## Langevin capture of ions by polarisable molecules

**Conventions.** SI units are used. An ion of charge $e$ meets a neutral molecule whose polarisability volume is $a$, so that a field $F$ induces the dipole moment $p = 4\pi\varepsilon_0 a F$. The ion is treated as a point charge. The molecule has an isotropic polarisability and no permanent multipole moments, and its dipole is a point dipole that follows the field without delay. The motion is classical. The separation is $r$, the reduced mass is $m_r$, the relative speed at infinite separation is $v$, and $E = \tfrac12 m_r v^2$ is the collision energy in the centre-of-mass frame. The impact parameter is $b$. Potential energies vanish at infinite separation.

### Problem 1. The polarisation potential

Find the potential energy $V(r)$ of the ion and the molecule from the force on the induced dipole.

**Solution.** At the molecule the ion produces the radial field

$$F(r) = \frac{e}{4\pi\varepsilon_0 r^2}.$$

The induced dipole is parallel to this field, and the radial force on it is

$$p\,\frac{dF}{dr} = 4\pi\varepsilon_0 a\,F\,\frac{dF}{dr} = \frac{d}{dr}\left(2\pi\varepsilon_0 a F^2\right).$$

The field falls with distance, so the force is negative and draws the molecule towards the ion. Since the force equals $-dV/dr$ and $V(\infty)=0$,

$$V(r) = -2\pi\varepsilon_0 a F^2 = -\frac{a e^2}{8\pi\varepsilon_0 r^4}.$$

The energy is half of $-pF$, because the dipole is itself proportional to the field. With the abbreviation

$$C = \frac{a e^2}{4\pi\varepsilon_0}$$

the potential reads $V(r) = -C/(2r^4)$. The constant $C$ has the dimension of energy times length to the fourth power.

### Problem 2. The centrifugal barrier

Reduce the collision to one-dimensional radial motion. For $b>0$, find the position and the height of the barrier.

**Solution.** The force is central, so the angular momentum keeps its initial value $L = m_r v b$. Conservation of energy gives

$$E = \tfrac12 m_r \dot r^2 + \frac{L^2}{2m_r r^2} + V(r).$$

The centrifugal term follows from $L^2/(2m_r) = \tfrac12 m_r v^2 b^2 = E b^2$. The radial motion therefore takes place in the effective potential

$$U(r) = \frac{E b^2}{r^2} - \frac{C}{2r^4}, \qquad \tfrac12 m_r\dot r^2 = E - U(r).$$

Its derivative is

$$U'(r) = -\frac{2Eb^2}{r^3} + \frac{2C}{r^5},$$

which has a single positive zero at

$$r_m = \frac{1}{b}\sqrt{\frac{C}{E}}.$$

The second derivative there is $U''(r_m) = -4E^3b^6/C^2$. It is negative, so the stationary point is a maximum. Inserting $r_m^2 = C/(Eb^2)$ into $U$ gives

$$U(r_m) = \frac{E^2b^4}{C} - \frac{E^2b^4}{2C} = \frac{E^2b^4}{2C}.$$

At fixed energy the barrier grows as $b^4$ and moves inward as $1/b$.

### Problem 3. Capture cross-section and orbit radius

A pair is called captured if it crosses the barrier inward.

(a) Find the capture cross-section $\sigma_L$.

(b) Find the radius $r_L$ of the orbit at the limiting impact parameter, and the kinetic energy on it.

(c) Show that no pair which fails to be captured comes as close as $r_L$.

**Solution.** (a) The pair crosses the barrier if $E > U(r_m)$, that is, if $E b^4 < 2C$. This means $b<b_L$ with

$$b_L = \left(\frac{2C}{E}\right)^{1/4}.$$

For such $b$ the difference $E-U(r)$ is positive at every $r>0$. The radial velocity then has no zero, and the pair approaches to arbitrarily small $r$ in the point model. A head-on collision, $b=0$, meets no barrier and is captured too. The cross-section is the area of the disc of radius $b_L$:

$$\sigma_L = \pi b_L^2 = \pi\sqrt{\frac{2C}{E}} = \pi\sqrt{\frac{2ae^2}{4\pi\varepsilon_0E}}.$$

(b) At $b=b_L$ the top of the barrier lies at the energy $E$. With $C = E b_L^4/2$ its position is

$$r_L^2 = \frac{C}{E b_L^2} = \frac{b_L^2}{2}, \qquad r_L = \frac{b_L}{\sqrt2}.$$

Both $\dot r = 0$ and $U'=0$ hold at this separation, so it is the radius of a circular orbit. Because the stationary point is a maximum, the orbit is unstable. The potential energy on it is

$$V(r_L) = -\frac{C}{2r_L^4} = -\frac{2C}{b_L^4} = -E.$$

The kinetic energy is therefore $2E$, and all of it belongs to the tangential motion.

(c) For $b>b_L$ the pair turns back where $U(r)=E$. Multiplication by $r^4/E$ turns this condition into

$$r^4 - b^2r^2 + \frac{b_L^4}{4} = 0.$$

A pair arriving from outside meets the larger root first:

$$r_c^2 = \frac{b^2}{2}\left(1+\sqrt{1-\frac{b_L^4}{b^4}}\right).$$

Hence $r_c^2 > b^2/2 > b_L^2/2 = r_L^2$. The two classes of trajectory are thus separated by a gap: a pair either turns back outside $r_L$ or passes inward through it.

### Problem 4. The rate coefficient

(a) Find the rate coefficient $k_L = \sigma_L v$ and its average over a distribution of relative speeds.

(b) An ion moves through a gas of molecular density $n$ while an electric field changes its speed. Find the probability that it has escaped capture up to time $t$.

(c) Show which attractive power law $V=-A/r^s$ with $s>2$ gives a capture rate independent of energy.

**Solution.** (a) With $v=\sqrt{2E/m_r}$ the energy cancels:

$$k_L = \pi\sqrt{\frac{2C}{E}}\,\sqrt{\frac{2E}{m_r}} = 2\pi\sqrt{\frac{C}{m_r}} = 2\pi\sqrt{\frac{a e^2}{4\pi\varepsilon_0 m_r}}.$$

A normalised average of a constant is that constant. The thermal rate coefficient therefore equals $k_L$ at every temperature. For a Maxwell distribution the statement reads

$$\frac{2}{\sqrt\pi\,(k_BT)^{3/2}}\int_0^\infty \sigma_L(E)\sqrt{\frac{2E}{m_r}}\;\sqrt E\,e^{-E/k_BT}\,dE = k_L .$$

(b) Whatever the ion's velocity and the velocity distribution of the molecules, the capture frequency is $n\langle\sigma_Lv\rangle = nk_L$. The survival probability $P$ obeys $dP/dt=-nk_LP$, so

$$P(t) = e^{-nk_Lt}.$$

The acceleration does not enter. In the point model an ion's survival depends on the time spent in the gas, whatever distance it covers in that time. For an ion of constant speed $v$ among molecules at rest, the mean path to capture is $v/(nk_L)$, which grows in proportion to the speed.

(c) Measure lengths in units of $(A/E)^{1/s}$ by writing $r=(A/E)^{1/s}\rho$ and $b=(A/E)^{1/s}\beta$. The effective potential becomes

$$\frac{U}{E} = \frac{\beta^2}{\rho^2}-\frac{1}{\rho^s}.$$

For $s>2$ it has a barrier, and the limiting value $\beta_s$ at which the barrier height equals $E$ depends on $s$ alone. Hence

$$\sigma = \pi\beta_s^2\left(\frac{A}{E}\right)^{2/s}, \qquad \sigma v \propto E^{\,1/2-2/s}.$$

The exponent vanishes for $s=4$, the power of the polarisation potential. For smaller $s$ the rate falls with energy, and for larger $s$ it rises.

### Problem 5. A finite contact distance

Suppose that a reaction requires the pair to reach a contact distance $d$, and that the polarisation potential holds for $r\ge d$.

(a) Find the reaction cross-section at all energies if every contact leads to reaction.

(b) Compare the rate coefficient with $k_L$, first at fixed energy and then for a Maxwell distribution at temperature $T$.

**Solution.** (a) The orbit radius satisfies $r_L^4=b_L^4/4=C/(2E)$. It equals $d$ at the energy

$$E_c = \frac{C}{2d^4}.$$

For $E\le E_c$ the orbit lies at or outside the contact distance. Captured pairs reach $d$, while pairs with $b>b_L$ turn back outside $r_L\ge d$. The cross-section is $\sigma_L$.

For $E>E_c$ the contact distance lies outside $r_L$. Contact requires $U(d)\le E$, and since $V(d)=-E_c$ this gives

$$b^2\le b_d^2 = d^2\left(1+\frac{E_c}{E}\right).$$

The condition is also sufficient. At $b=b_d$ the barrier lies at

$$r_m^2=\frac{C}{Eb_d^2}=\frac{2d^2E_c}{E+E_c}<d^2,$$

so $U$ decreases outward from $d$ and stays below $E$ there. A smaller $b$ lowers $U$ at every $r$. Therefore

$$\sigma(E)=\pi d^2\left(1+\frac{E_c}{E}\right),\qquad E>E_c.$$

At $E=E_c$ this equals $2\pi d^2=2\pi r_L^2=\pi b_L^2$, so it joins $\sigma_L$ continuously.

(b) With $C=2d^4E_c$ the Langevin coefficient is $k_L=2\pi d^2\sqrt{2E_c/m_r}$. Division gives

$$\frac{\sigma v}{k_L}=\frac12\left(\sqrt{\frac{E}{E_c}}+\sqrt{\frac{E_c}{E}}\right),\qquad E>E_c.$$

The sum of a positive number and its reciprocal is at least 2, so the rate is never below $k_L$. Below $E_c$ the ratio is 1.

For the thermal average let $\epsilon=E/k_BT$ and $x=E_c/k_BT$. The Maxwell weight is $(2/\sqrt\pi)\sqrt\epsilon\,e^{-\epsilon}$, and the part above $E_c$ changes the average by

$$\frac{k(T)}{k_L}-1=\frac{2}{\sqrt\pi}\left[\frac12\int_x^\infty\left(\frac{\epsilon}{\sqrt x}+\sqrt x\right)e^{-\epsilon}d\epsilon-\int_x^\infty\sqrt\epsilon\,e^{-\epsilon}d\epsilon\right].$$

The first term in the bracket is $e^{-x}\left(\sqrt x+\frac{1}{2\sqrt x}\right)$. Integration by parts turns the second integral into $\sqrt x\,e^{-x}+\frac{\sqrt\pi}{2}\operatorname{erfc}\sqrt x$. The terms in $\sqrt x\,e^{-x}$ cancel, and

$$\frac{k(T)}{k_L}=1+\frac{e^{-x}}{\sqrt{\pi x}}-\operatorname{erfc}\sqrt x .$$

### Problem 6. Formation of $\mathrm{H_3^+}$ in a hydrogen processing plasma

In a model hydrogen plasma the ion $\mathrm{H_2^+}$ is converted by

$$\mathrm{H_2^+ + H_2 \rightarrow H_3^+ + H}.$$

The gas has pressure 2 Pa and temperature 400 K, and the relative motion of ions and molecules is Maxwellian at this temperature. Both partners are given the mass 2.016 amu. The polarisability volume of the molecule is assumed to be 0.8 Å$^3$ and the contact distance 0.2 nm. Every contact is assumed to form $\mathrm{H_3^+}$. An $\mathrm{H_2^+}$ ion that has not reacted leaves for the wall with the constant frequency $1/\tau_w$, with an assumed $\tau_w$ of 10⁻⁵ s.

(a) Compute $C$ and $k_L$.

(b) Compute the cross-section at collision energies of 0.02 eV, 0.1 eV and 1 eV.

(c) Find how much the finite contact distance changes the thermal rate.

(d) Find the fraction of $\mathrm{H_2^+}$ ions converted before they reach the wall, and the pressure at which this fraction is one half.

**Solution.** (a) The two masses are equal, so the reduced mass is half of either, 1.01 amu. The interaction constant is $C=$ 11.5 eV Å$^4$, and

$$k_L=2\pi\sqrt{\frac{C}{m_r}}$$

gives 2.09 × 10⁻¹⁵ m$^3$/s, or 2.09 × 10⁻⁹ cm$^3$/s. Since $k_L\propto\sqrt a$, a small relative change of the assumed polarisability changes the rate by half as much.

(b) The energy at which the orbit radius equals the contact distance is $E_c=$ 0.360 eV. The first two energies lie below it, so $\sigma_L$ applies. The third lies above it, and the contact formula of Problem 5 applies.

| $E$ (eV) | $r_L$ (nm) | $\sigma$ (nm$^2$) | $\sigma v/k_L$ |
|---|---|---|---|
| 0.02 | 0.412 | 1.07 | 1 |
| 0.1 | 0.275 | 0.477 | 1 |
| 1 | 0.155 | 0.171 | 1.13 |

At the highest energy the formal orbit radius is smaller than the contact distance, and the rate exceeds $k_L$.

At what energy does the finite contact distance begin to matter, and how does it change the cross-section? The plot shows the reaction cross-section $\sigma$ and the Langevin cross-section $\sigma_L$ against collision energy, for a polarisability volume of 0.8 Å$^3$ and a contact distance of 0.2 nm. The two coincide up to $E_c=$ 0.360 eV; above it $\sigma$ falls more slowly than $\sigma_L$ and approaches the contact area $\pi d^2$.

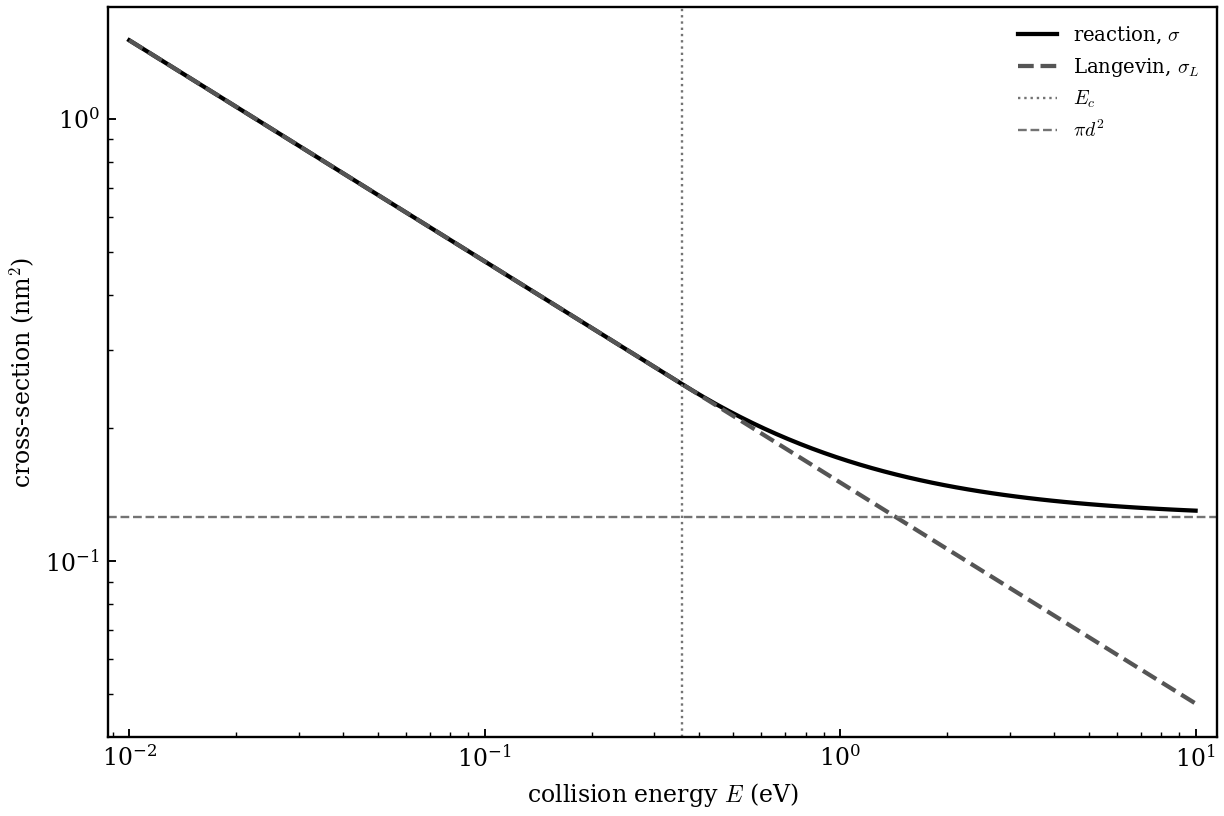

(c) At the gas temperature $x=E_c/k_BT=$ 10.4. The result of Problem 5 gives

$$\frac{k(T)}{k_L}-1=\frac{e^{-x}}{\sqrt{\pi x}}-\operatorname{erfc}\sqrt x,$$

which equals 2.1 × 10⁻⁷. This is less than one part in a million, so $k_L$ is used for the thermal ions below.

(d) The ideal-gas law gives the molecular density $n=p/k_BT=$ 3.62 × 10²⁰ m$^{-3}$. The conversion frequency is $\nu=nk_L=$ 7.56 × 10⁵ s$^{-1}$, and its inverse, the mean time to reaction in the absence of wall loss, is 1.32 × 10⁻⁶ s.

An ion survives both losses up to time $t$ with probability $e^{-(\nu+1/\tau_w)t}$. The fraction converted is therefore

$$f=\int_0^\infty\nu\,e^{-(\nu+1/\tau_w)t}\,dt=\frac{\nu\tau_w}{1+\nu\tau_w}.$$

With $\nu\tau_w=$ 7.56 the fraction is $f=$ 0.883. If $\mathrm{H_3^+}$ is lost at the wall alone, then in the steady state $\nu\tau_w$ is also the number of $\mathrm{H_3^+}$ ions that arrive at the wall for each arriving $\mathrm{H_2^+}$ ion.

The fraction is one half when $\nu\tau_w=1$. At fixed temperature and fixed $\tau_w$ this occurs at the pressure

$$p_{1/2}=\frac{k_BT}{k_L\tau_w},$$

which is 0.265 Pa. The model plasma works above this pressure, and most of its $\mathrm{H_2^+}$ ions become $\mathrm{H_3^+}$ before they reach the wall.